\section*{The time-fractional diffusion kernel and a comb of pores}

\paragraph{Conventions.}
A concentration $c(x,t)$ on the infinite line obeys, for $t>0$,
\begin{equation}\label{eq:frac}
\partial_t^\alpha c=K\,\partial_x^2c,\qquad
\partial_t^\alpha c\equiv\frac{1}{\Gamma(1-\alpha)}\int_0^t\frac{\partial_{t'}c(x,t')}{(t-t')^{\alpha}}\,dt' ,
\end{equation}
where $\partial_t^\alpha$ is the Caputo derivative of order $0<\alpha<1$, and $K$ is a positive constant of dimension $\mathrm{length}^2/\mathrm{time}^\alpha$. The kernel $G(x,t)$ is the solution with $G(x,0)=\delta(x)$ that vanishes as $|x|\to\infty$. By linearity and translation invariance, an integrable initial profile evolves into its convolution with $G$. The Fourier and Laplace transforms are $\hat c(k,t)=\int_{-\infty}^\infty e^{-ikx}c\,dx$ and $\tilde c(x,s)=\int_0^\infty e^{-st}c\,dt$. Complex powers take their principal values, with the cut on the negative real axis. We abbreviate
\begin{equation}\label{eq:scales}
\nu=\frac{\alpha}{2},\qquad w=\sqrt{Kt^\alpha},\qquad \xi=\frac{|x|}{w}.
\end{equation}

\subsection*{Problem 1. Transforms and the decay of a mode}

Find the Fourier--Laplace transform of $G$, the time dependence of a mode of wave number $k$, and $\tilde G(x,s)$.

\paragraph{Solution.}
The Caputo derivative is the convolution of $\partial_tc$ with $t^{-\alpha}/\Gamma(1-\alpha)$. These two factors have the transforms $s\tilde c-c(x,0)$ and $s^{\alpha-1}$, so the convolution theorem turns \eqref{eq:frac} into
\begin{equation}\label{eq:ode}
s^\alpha\tilde G-s^{\alpha-1}\delta(x)=K\,\partial_x^2\tilde G .
\end{equation}
Fourier transformation gives
\begin{equation}\label{eq:ks}
\hat{\tilde G}(k,s)=\frac{s^{\alpha-1}}{s^\alpha+Kk^2}.
\end{equation}
For $|s|^\alpha>Kk^2$ this is the geometric series $\sum_{n\ge0}(-Kk^2)^ns^{-\alpha n-1}$. Since $s^{-\alpha n-1}$ is the transform of $t^{\alpha n}/\Gamma(1+\alpha n)$, inversion term by term yields
\begin{equation}\label{eq:mode}
\hat G(k,t)=E_\alpha(-Kk^2t^\alpha),\qquad
E_\alpha(z)=\sum_{n=0}^\infty\frac{z^n}{\Gamma(1+\alpha n)},
\end{equation}
where $E_\alpha$ is the Mittag-Leffler function. At $k=0$ we have $\hat G=1$, so the total amount is conserved.

For $x\ne0$ the decaying solution of \eqref{eq:ode} is proportional to $\exp(-|x|s^\nu/\sqrt K)$. The delta function requires $K\partial_x\tilde G$ to jump by $-s^{\alpha-1}$ at the origin, which fixes the amplitude:
\begin{equation}\label{eq:xs}
\tilde G(x,s)=\frac{s^{\nu-1}}{2\sqrt K}\exp\left(-\frac{|x|\,s^\nu}{\sqrt K}\right).
\end{equation}

\subsection*{Problem 2. The kernel in real space}

For $0<\mu<1$ the Wright--Mainardi function is defined by
\begin{equation}\label{eq:Mdef}
M_\mu(z)=\frac{1}{2\pi i}\int_{\mathrm{Ha}}\sigma^{\mu-1}e^{\sigma-z\sigma^\mu}\,d\sigma ,
\end{equation}
where the Hankel path Ha comes from $-\infty$ below the cut, circles the origin counterclockwise and returns above the cut. Find its power series and the closed form of $M_{1/2}$. Then invert \eqref{eq:xs} and describe $G$ near $x=0$.

\paragraph{Solution.}
Expand $e^{-z\sigma^\mu}$ and use Hankel's formula $1/\Gamma(\beta)=(2\pi i)^{-1}\int_{\mathrm{Ha}}e^\sigma\sigma^{-\beta}d\sigma$:
\begin{equation}\label{eq:Mseries}
M_\mu(z)=\sum_{n=0}^\infty\frac{(-z)^n}{n!\,\Gamma(1-\mu-\mu n)} .
\end{equation}
By the reflection formula the modulus of the $n$th coefficient is at most $\Gamma(\mu n+\mu)/(\pi\,n!)$, so the series converges for every $z$. For $\mu=1/2$ the odd terms vanish at the poles of the gamma function. In the even terms, $n=2j$, we use $1/\Gamma(\tfrac12-j)=(-1)^j(2j)!/(4^jj!\sqrt\pi)$ and obtain
\begin{equation}\label{eq:Mhalf}
M_{1/2}(z)=\frac{e^{-z^2/4}}{\sqrt\pi}.
\end{equation}

Now consider the Bromwich integral of $s^{\mu-1}e^{-as^\mu}$ with $a>0$. Because $\mu<1$, the factor $e^{st}$ controls the integrand far to the left, and the Bromwich line can be bent into Ha. The substitution $\sigma=st$ then gives the transform pair
\begin{equation}\label{eq:pair}
\int_0^\infty e^{-st}\,t^{-\mu}M_\mu(a\,t^{-\mu})\,dt=s^{\mu-1}e^{-as^\mu}.
\end{equation}
With $\mu=\nu$ and $a=|x|/\sqrt K$, the inverse of \eqref{eq:xs} is
\begin{equation}\label{eq:G}
\boxed{G(x,t)=\frac{1}{2\sqrt{Kt^\alpha}}\,M_\nu\!\left(\frac{|x|}{\sqrt{Kt^\alpha}}\right)=\frac{M_\nu(\xi)}{2w}}
\end{equation}
The profile is self-similar, with a width proportional to $t^{\alpha/2}$. The first two terms of \eqref{eq:Mseries} give
\begin{equation}\label{eq:cusp}
G=\frac{1}{2w}\left[\frac{1}{\Gamma(1-\nu)}-\frac{\xi}{\Gamma(1-\alpha)}+O(\xi^2)\right].
\end{equation}
The kernel therefore has a cusp at the origin at every $t>0$. There $K\partial_xG$ jumps by $-t^{-\alpha}/\Gamma(1-\alpha)$, the inverse transform of the jump $-s^{\alpha-1}$ found in Problem 1. As $\alpha\to1$ the cusp disappears, and \eqref{eq:Mhalf} turns \eqref{eq:G} into the Gaussian kernel.

\subsection*{Problem 3. Positivity and the tail}

Show that $M_\mu$ is a probability density on $z>0$, and find the behaviour of $G$ as $\xi\to\infty$.

\paragraph{Solution.}
Introduce
\begin{equation}\label{eq:Qdef}
Q_\mu(z)=\frac{1}{2\pi i}\int_{\mathrm{Ha}}e^{\sigma-z\sigma^\mu}\,\frac{d\sigma}{\sigma},
\end{equation}
which satisfies $Q_\mu'=-M_\mu$ and $Q_\mu(0)=1$. For $z>0$ choose the path $\sigma=r(\varphi)e^{i\varphi}$, $-\pi<\varphi<\pi$, on which the exponent is real. The condition $r\sin\varphi=zr^\mu\sin\mu\varphi$ gives
\begin{equation}
r(\varphi)=\left(\frac{z\sin\mu\varphi}{\sin\varphi}\right)^{1/(1-\mu)} .
\end{equation}
This path crosses the positive axis at the saddle point $(\mu z)^{1/(1-\mu)}$ and runs to infinity as $\varphi\to\pm\pi$, so Ha can be deformed into it. On it the exponent is $r\cos\varphi-zr^\mu\cos\mu\varphi=-z^{1/(1-\mu)}A(\varphi)$, with
\begin{equation}\label{eq:A}
A(\varphi)=\left(\frac{\sin\mu\varphi}{\sin\varphi}\right)^{1/(1-\mu)}\frac{\sin[(1-\mu)\varphi]}{\sin\mu\varphi}>0 .
\end{equation}
In $d\sigma/\sigma=(r'/r+i)\,d\varphi$ the term $r'/r$ is odd in $\varphi$ and drops out, because $A$ is even. Hence
\begin{equation}\label{eq:Q}
Q_\mu(z)=\frac1\pi\int_0^\pi e^{-z^{1/(1-\mu)}A(\varphi)}\,d\varphi ,
\end{equation}
and differentiation gives
\begin{equation}\label{eq:Mreal}
M_\mu(z)=\frac{z^{\mu/(1-\mu)}}{\pi(1-\mu)}\int_0^\pi A(\varphi)\,e^{-z^{1/(1-\mu)}A(\varphi)}\,d\varphi>0 .
\end{equation}
Since $Q_\mu$ falls from 1 to 0, $M_\mu$ is normalised. Thus $G$ is a probability density, and the probability of $|x|>X$ is $Q_\nu(X/w)$.

To locate the minimum of $A$, insert in \eqref{eq:A} the expansion $\ln(\sin y/y)=-\sum_{n\ge1}\zeta(2n)(y/\pi)^{2n}/n$, which follows for $|y|<\pi$ from Euler's product for the sine; $\zeta$ is the Riemann zeta function. With $b=A(0)=(1-\mu)\mu^{\mu/(1-\mu)}$,
\begin{equation}
\ln\frac{A}{b}=\sum_{n=1}^\infty\frac{\zeta(2n)}{n}\,
\frac{1-\mu^{2n+1}-(1-\mu)^{2n+1}}{1-\mu}\left(\frac{\varphi}{\pi}\right)^{2n}.
\end{equation}
Every coefficient is positive, so $A$ increases on $0<\varphi<\pi$, starting as $A=b\,[1+\mu\varphi^2/2+O(\varphi^4)]$. Put $Y=b\,z^{1/(1-\mu)}$. For $Y\to\infty$, Laplace's method gives $b\,e^{-Y}\sqrt{\pi/(2\mu Y)}$ for the integral in \eqref{eq:Mreal}. Using $\mu Y=(1-\mu)(\mu z)^{1/(1-\mu)}$, we find
\begin{equation}\label{eq:Masym}
M_\mu(z)\sim\frac{(\mu z)^{(\mu-1/2)/(1-\mu)}}{\sqrt{2\pi(1-\mu)}}\,e^{-Y}.
\end{equation}
At fixed $t$ and $\xi\to\infty$ the kernel therefore obeys
\begin{equation}\label{eq:tail}
\boxed{\ln(2wG)\sim-(1-\nu)\,\nu^{\nu/(1-\nu)}\,\xi^{1/(1-\nu)}}
\end{equation}
For $0<\alpha<1$ the power $1/(1-\nu)$ lies between 1 and 2. The tail falls faster than any simple exponential and more slowly than any Gaussian.

\subsection*{Problem 4. Subordination and moments}

Write $G$ as an average of Gaussian kernels over a random operational time $u$. Deduce the second and fourth moments and the long-time decay of a mode.

\paragraph{Solution.}
For real $s>0$, equation \eqref{eq:ks} can be written as
\begin{equation}
\hat{\tilde G}(k,s)=\int_0^\infty s^{\alpha-1}e^{-us^\alpha}\,e^{-Kk^2u}\,du .
\end{equation}
The factor containing $s$ is inverted by \eqref{eq:pair} with $\mu=\alpha$. The factor containing $k$ is the Fourier transform of a Gaussian of variance $2Ku$. This gives the subordination formula
\begin{equation}\label{eq:sub}
G(x,t)=\int_0^\infty P(u,t)\,\frac{e^{-x^2/(4Ku)}}{\sqrt{4\pi Ku}}\,du,\qquad
P(u,t)=t^{-\alpha}M_\alpha(u\,t^{-\alpha}).
\end{equation}
By Problem 3, $P$ is a probability density in $u$, a variable of dimension $\mathrm{time}^\alpha$. The operational time is distributed with the index $\alpha$, and the position with the index $\alpha/2$.

For the moments, multiply \eqref{eq:pair} by $a^m$, $m\ge0$, and integrate over $a>0$. Positivity allows the integrals to be interchanged. The left side becomes the Laplace transform of $t^{\mu m}\int_0^\infty z^mM_\mu\,dz$, and the right side becomes $\Gamma(m+1)s^{-\mu m-1}$. Therefore
\begin{equation}\label{eq:mom}
\int_0^\infty z^mM_\mu(z)\,dz=\frac{\Gamma(1+m)}{\Gamma(1+\mu m)} .
\end{equation}
In particular $\langle u\rangle=t^\alpha/\Gamma(1+\alpha)$ and $\langle u^2\rangle=2t^{2\alpha}/\Gamma(1+2\alpha)$. The Gaussian in \eqref{eq:sub} has second moment $2Ku$ and fourth moment $3(2Ku)^2$, so
\begin{equation}\label{eq:msd}
\boxed{\langle x^2\rangle=\frac{2Kt^\alpha}{\Gamma(1+\alpha)}}\qquad
\langle x^4\rangle=\frac{24K^2t^{2\alpha}}{\Gamma(1+2\alpha)} .
\end{equation}
The same values follow from \eqref{eq:G} and \eqref{eq:mom} with $\mu=\nu$.

The Fourier transform of \eqref{eq:sub}, with $u=t^\alpha v$ and $z=Kk^2t^\alpha$, reads
\begin{equation}\label{eq:Emix}
E_\alpha(-z)=\int_0^\infty M_\alpha(v)\,e^{-zv}\,dv .
\end{equation}
A mode with $k\ne0$ thus stays positive and decreases monotonically. Watson's lemma, with $M_\alpha(0)=1/\Gamma(1-\alpha)$, gives the algebraic decay $\hat G\sim1/[\Gamma(1-\alpha)Kk^2t^\alpha]$ as $t\to\infty$. For $\alpha=1/2$, inserting \eqref{eq:Mhalf} and completing the square gives
\begin{equation}\label{eq:Ehalf}
E_{1/2}(-z)=e^{z^2}\operatorname{erfc}z .
\end{equation}

\subsection*{Problem 5. A comb of pores}

An infinite main pore of cross-section $S_b$ runs along $x$. It carries one side pore per length $h$, each of cross-section $S_s$ and length $L$, closed at its far end and not connected to its neighbours. Molecules obey Fick's law with constant diffusivities $D_b$ in the main pore and $D_s$ in the side pores. The walls neither adsorb nor react, the concentration is uniform over each cross-section, and the junctions are treated as distributed continuously along $x$. A molecule starts in the main pore at $x=0$.

Find its probability density $\rho(x,t)$ along $x$, counting both kinds of pore. Identify the limit in which $\rho$ obeys \eqref{eq:frac}, and find the mean square displacement without that limit.

\paragraph{Solution.}
Let $c_b(x,t)$ and $c_s(x,y,t)$ be the probabilities per volume in the main and side pores, with $0<y<L$ the depth in a side pore. The balance equations are
\begin{equation}\label{eq:comb}
\partial_tc_s=D_s\partial_y^2c_s,\qquad
S_b\partial_tc_b=S_bD_b\partial_x^2c_b+\frac{S_s}{h}D_s\,\partial_yc_s\big|_{y=0},
\end{equation}
with $c_s=c_b$ at $y=0$ and $\partial_yc_s=0$ at $y=L$. Initially $S_bc_b=\delta(x)$ and $c_s=0$. Define
\begin{equation}\label{eq:times}
\ell=\frac{S_bh}{S_s},\qquad t_0=\frac{\ell^2}{D_s},\qquad t_L=\frac{L^2}{D_s},\qquad q=\sqrt{\frac{s}{D_s}} .
\end{equation}
The side-pore solution is $\tilde c_s=\tilde c_b\cosh[q(L-y)]/\cosh qL$. Its integral over $y$ is $\tilde c_b\tanh(qL)/q$, and $D_s\partial_y\tilde c_s$ at $y=0$ equals $-s$ times this integral. The density $\rho=S_bc_b+(S_s/h)\int_0^Lc_s\,dy$ therefore satisfies
\begin{equation}\label{eq:f}
S_b\tilde c_b=f\tilde\rho,\qquad f(s)=\left[1+\frac{\tanh qL}{q\ell}\right]^{-1}.
\end{equation}
The second of equations \eqref{eq:comb} becomes $s\tilde\rho-\delta(x)=D_bf\,\partial_x^2\tilde\rho$, so
\begin{equation}\label{eq:rho}
\hat{\tilde\rho}(k,s)=\frac{1}{s+D_bf(s)\,k^2}.
\end{equation}

For $L\to\infty$ we have $f=\sqrt{st_0}/(1+\sqrt{st_0})$. If also $t_0\to0$ at fixed $D_b\sqrt{t_0}$, then $D_bf\to D_b\sqrt{t_0}\,s^{1/2}$, and \eqref{eq:rho} becomes \eqref{eq:ks} with
\begin{equation}\label{eq:K}
\boxed{\alpha=\frac12,\qquad K=D_b\sqrt{t_0}=\frac{D_b\,\ell}{\sqrt{D_s}}}
\end{equation}
With $s$ of order $1/t$, the two limits correspond to $t_0\ll t\ll t_L$. The continuous distribution of junctions corresponds to $w\gg h$.

Before either limit is taken, the probability $p(t)$ of being in the main pore has the transform $f/s$, by \eqref{eq:f} and \eqref{eq:rho} at $k=0$. The mean square displacement has the transform $-\partial_k^2\hat{\tilde\rho}\,|_{k=0}=2D_bf/s^2$, so
\begin{equation}\label{eq:residence}
\langle x^2\rangle=2D_b\int_0^tp(t')\,dt' .
\end{equation}
Comparison with $\langle x^2\rangle=2\langle u\rangle K$ shows that, in the fractional limit, $\sqrt{t_0}\,\langle u\rangle$ is the mean time spent in the main pore.

For $L\to\infty$ at finite $t_0$, $\tilde p=s^{-1/2}/(s^{1/2}+t_0^{-1/2})$ has the form \eqref{eq:ks}. With $\theta=t/t_0$, equations \eqref{eq:mode} and \eqref{eq:Ehalf} give $p=e^\theta\operatorname{erfc}\sqrt\theta$. Since $dp/d\theta=p-1/\sqrt{\pi\theta}$, the integral \eqref{eq:residence} is
\begin{equation}\label{eq:msdinf}
\langle x^2\rangle=4\sqrt{\frac t\pi}\,K\,(1-\varepsilon),\qquad
\varepsilon=\frac{1-p}{2}\sqrt{\frac{\pi}{\theta}} .
\end{equation}
The factor before the bracket is \eqref{eq:msd} at $\alpha=1/2$, and $\varepsilon$ is the relative shortfall due to finite $t_0$.

For finite $L$, the partial fractions
\begin{equation}
\frac{\tanh qL}{q}=\frac{2D_s}{L}\sum_{j=0}^\infty\frac{1}{s+\pi^2(j+\frac12)^2/t_L}
\end{equation}
have a sum that is non-real for non-real $s$ and positive for $s\ge0$. The poles of $f$ thus lie on the negative real axis. The Bromwich line can then be bent into the parabola $st=\omega^2$, $\omega=1+i\eta$ with real $\eta$, which gives
\begin{equation}\label{eq:msdL}
\langle x^2\rangle=\frac{4D_bt}{\pi}\operatorname{Re}\int_0^\infty\frac{e^{\omega^2}}{\omega^3}
\left[1+\frac{\tanh(\omega\sqrt{t_L/t})}{\omega\sqrt{t_0/t}}\right]^{-1}d\eta .
\end{equation}
As $t\to\infty$ the double pole of $2D_bf/s^2$ at $s=0$ dominates, and $\langle x^2\rangle\sim2D_bt\,\ell/(\ell+L)$.

\subsection*{Problem 6. A process gas in a model of porous alumina}

Model a porous alumina layer holding a nonreacting process gas by the comb of Problem 5. The following parameters are assumed, and the results are those of the model: circular pores of diameter 40 nm (main) and 20 nm (side), $h=50$ nm, $L=40$ $\mu$m, $D_b=4$ mm$^2$/s and $D_s=2$ mm$^2$/s.

(a) Find $t_0$, $t_L$ and $K$. (b) Compare the fractional mean square displacement with that of the finite comb. (c) In the fractional limit, at $t=50$ $\mu$s, find the width and peak of the kernel, its value at $X=10$ $\mu$m, and the probability of $|x|>X$. (d) In the same limit, find the half-life of a sinusoidal modulation of wavelength $\Lambda=10$ $\mu$m, prepared in the main pore with the side pores empty.

\paragraph{Solution.}
(a) Equations \eqref{eq:times} and \eqref{eq:K} give $\ell=200$ nm, $t_0=20$ ns, $t_L=800$ $\mu$s and $K=566$ $\mu\mathrm{m}^2\,\mathrm{s}^{-1/2}$.

(b) The fractional law \eqref{eq:msd} at $\alpha=1/2$ and the integral \eqref{eq:msdL} give the following values of $\langle x^2\rangle$.
\begin{center}
\begin{tabular}{cccc}
\hline
$t$ ($\mu$s) & fractional ($\mu$m$^2$) & finite comb ($\mu$m$^2$) & comb/fractional\\
\hline
0.5 & 0.903 & 0.760 & 0.842\\
5 & 2.85 & 2.70 & 0.946\\
50 & 9.03 & 8.87 & 0.982\\
500 & 28.5 & 30.4 & 1.07\\
5000 & 90.3 & 210 & 2.32\\
\hline
\end{tabular}
\end{center}
Of these rows, the ratio is closest to 1 at $t=50$ $\mu$s. There the comb with infinite side pores has $p=1.13\,\%$ and $\varepsilon=1.75\,\%$, so \eqref{eq:msdinf} accounts for the tabulated shortfall. In the last row $t>t_L$, and the comb value is closer to the linear law $2D_bt\,\ell/(\ell+L)=199$ $\mu$m$^2$ than to the fractional law.

The comparison of the finite comb \eqref{eq:msdL} with the fractional law \eqref{eq:msd} at $\alpha=1/2$ is plotted over a wider range of times, for the same $\ell=200$ nm, $L=40$ $\mu$m, $D_b$ and $D_s$. For $t$ well below $t_0=20$ ns the comb stays close to the law $2D_bt$ of a main pore without side pores, and it follows the fractional $t^{1/2}$ law only in the window $t_0\ll t\ll t_L$. Beyond $t_L=800$ $\mu$s it joins the linear law $2D_bt\,\ell/(\ell+L)$, so diffusion is normal again, with a diffusivity smaller than $D_b$ by a factor of 201.

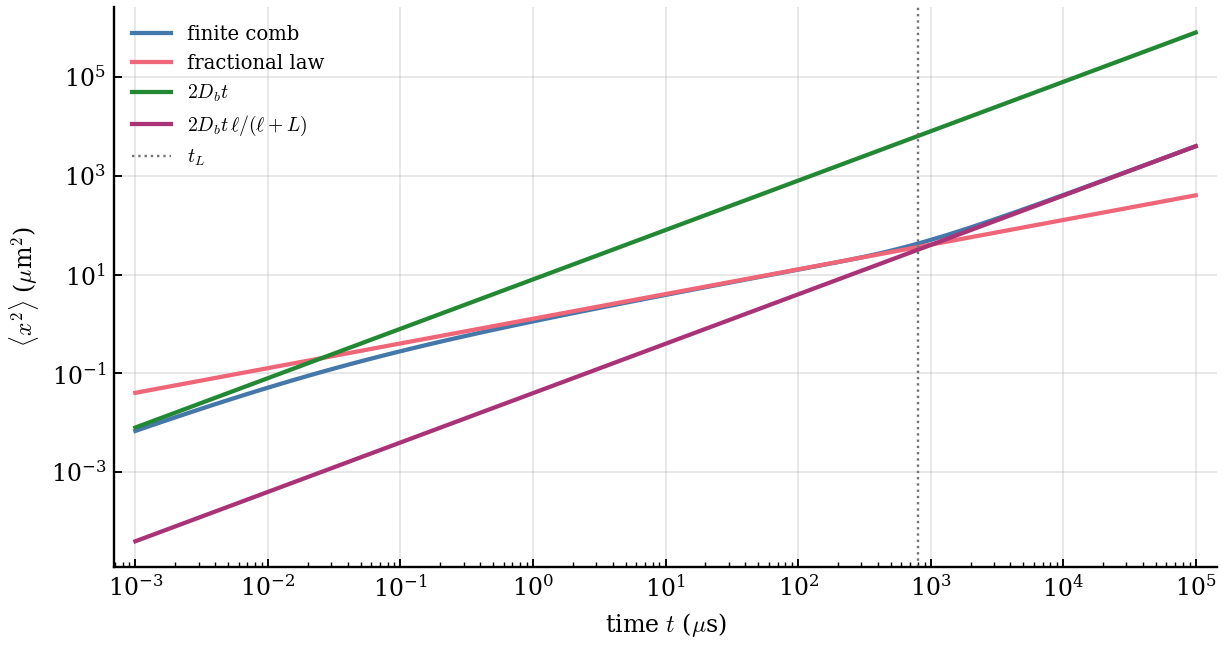

(c) With $\nu=1/4$, equations \eqref{eq:G} and \eqref{eq:Masym} become
\begin{equation}\label{eq:quarter}
G=\frac{M_{1/4}(\xi)}{2w}\sim\frac{1}{2w}\sqrt{\frac{2}{3\pi}}\left(\frac4\xi\right)^{1/3}
\exp\left[-3\left(\frac\xi4\right)^{4/3}\right],\qquad w=\sqrt K\,t^{1/4},
\end{equation}
where the asymptotic form refers to $\xi\to\infty$. At the given time $w=2$ $\mu$m, which is 40 junction spacings. The root-mean-square displacement is 3.00 $\mu$m, against $\sqrt{2D_bt}=20$ $\mu$m for a main pore without side pores. By \eqref{eq:cusp} the peak is $G(0,t)=1/[2w\Gamma(3/4)]=204$ mm$^{-1}$.

At $x=X$ we have $\xi=5$. The integral \eqref{eq:Mreal} gives $G=1.82$ mm$^{-1}$, and the asymptotic form in \eqref{eq:quarter} gives 1.88 mm$^{-1}$. By \eqref{eq:Q} the probability of $|x|>X$ is $Q_{1/4}(\xi)=0.62\,\%$. A Gaussian of the same variance gives $\operatorname{erfc}(X/\sqrt{2\langle x^2\rangle})=0.087\,\%$, smaller by a factor of 7.1. From \eqref{eq:msd}, the ratio $\langle x^4\rangle/\langle x^2\rangle^2$ is $3\pi/2$ at every time, against 3 for a Gaussian.

(d) By \eqref{eq:mode} and \eqref{eq:Ehalf}, the relative amplitude of the modulation of $\rho$ is $e^{z^2}\operatorname{erfc}z$, with $z=Kk^2\sqrt t$ and $k=2\pi/\Lambda$. It decreases monotonically and equals $1/2$ at $z_{1/2}=0.769$. The half-life is therefore
\begin{equation}
t_{1/2}=\frac{z_{1/2}^2}{K^2}\left(\frac{\Lambda}{2\pi}\right)^4=11.9\ \mu\mathrm{s}.
\end{equation}
This is 590 times $t_0$ and shorter than $t_L$ by a factor of 67, so it lies in the window $t_0\ll t\ll t_L$. Doubling the wavelength multiplies the half-life of the fractional mode by $2^4$, whereas the half-life of the mode $e^{-D_bk^2t}$ in a pore without side pores is multiplied by $2^2$.